# Which edges did the script move?

Two features on the same lithography mask sit diagonally from each other, with 48 nm between their facing edges in each direction. A layout script has enlarged both features by moving edges outward, but its edge setting was not recorded. There are two explanations:

- **A:** all edges moved.
- **B:** only the left and right edges moved.

Every moving edge shifts by the same amount. A rule checker can test the pair, but it answers only "conflict" (the corner-to-corner gap is smaller than the same-mask space $s$) or "clean".

The figure shows the calculated separations under both explanations. The three arcs are spacing rules for 24 nm lines in 193 nm immersion lithography, each for a different process factor $k_1$. Shapes are ideal rectangles with sharp corners, and one spacing number is applied in every direction.

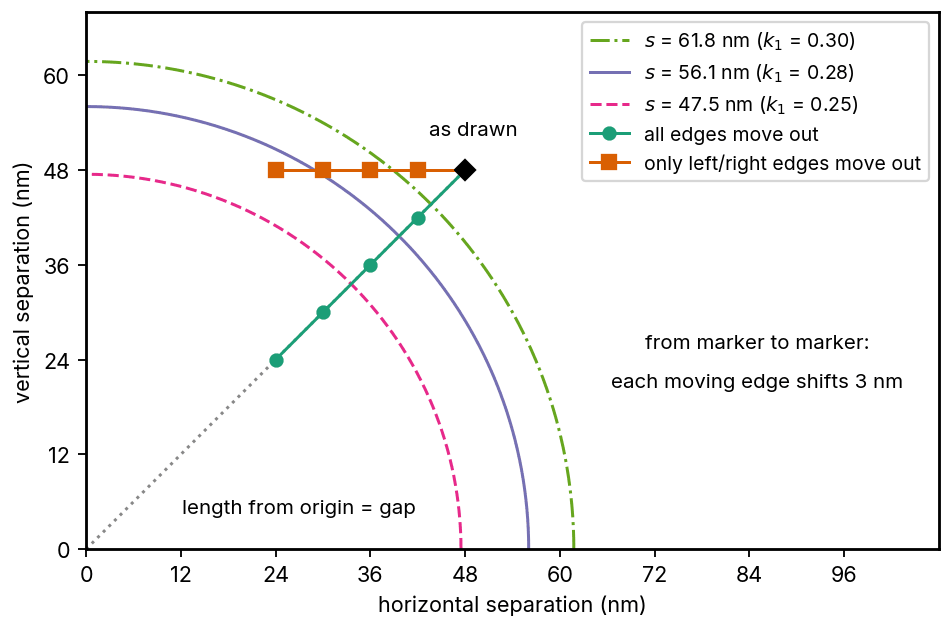

## Exercise

**(a)** You have only the enlarged layout. The shift is unknown, but it is greater than zero and at most 12 nm per edge. Which rule, with which answer, would identify the explanation whatever the shift was?

**(b)** You may now rerun the script on the original pair. The hidden edge setting is unchanged, but you choose the shift: 3, 6, 9 or 12 nm. Plan one run and one rule check so that either answer decides between A and B. The computed gap may carry a small error, so choose the combination that tolerates the largest error in the worse of the two cases.

## Solution

**(a)** A pair is in conflict when its point lies inside the arc of the rule. We therefore need an arc that one path enters and the other never does.

Both paths enter the dash-dotted and solid arcs, so a conflict there has two possible causes. The dashed arc is different: the teal path enters it, while the orange path stays outside. **A conflict at $s=47.5$ nm therefore identifies A.**

A clean answer at this rule doesn't identify B, because the first part of the teal path is also outside the arc. Clean answers at the other two rules are ambiguous for the same reason: both paths start outside all three arcs.

The argument even survives larger shifts. Extend the orange line to the vertical axis and compare its height with the top of the dashed arc. It passes above, but by only 0.5 nm. Moving left and right edges can't reduce the vertical separation, which sets a floor under the gap.

**(b)** Now compare markers of equal shift, counting outward from the black diamond along each path. A useful arc has the teal marker inside and the orange marker outside. Five combinations qualify.

For separations $x$ and $y$, the gap is $g=\sqrt{x^2+y^2}$. The tolerance is the smaller of the two distances $|g-s|$:

| Shift (nm) | Rule $s$ (nm) | Gap under A (nm) | Gap under B (nm) | Tolerance (nm) |
|---:|---:|---:|---:|---:|
| 3 | 61.8 | 59.4 | 63.8 | 2.0 |
| 6 | 56.1 | 50.9 | 60.0 | 3.9 |
| 9 | 56.1 | 42.4 | 56.6 | 0.5 |
| 9 | 47.5 | 42.4 | 56.6 | 5.1 |
| 12 | 47.5 | 33.9 | 53.7 | 6.2 |

**Run the script with a 12 nm shift and check against $s=47.5$ nm.** A conflict means A; a clean result means B. The verdict is safe as long as the error in the gap stays below 6.2 nm.

The two 9 nm rows show why the rule and the shift must be chosen together. The gaps are the same, but the third orange square from the diamond lies almost on the solid arc, so a tiny error could reverse the answer under B.

The last two rows also show that the weak side changes. At 9 nm, the teal point is closer to the dashed arc; at 12 nm, the orange point is. The best shift must lie between them. If the script accepted 10 nm, the separations would be $(28,28)$ nm under A and $(28,48)$ nm under B, with gaps of 39.6 and 55.6 nm. Their distances from the rule are 7.9 and 8.1 nm, so this nearly balanced test would tolerate more error than the 12 nm run, with a smaller change to the layout.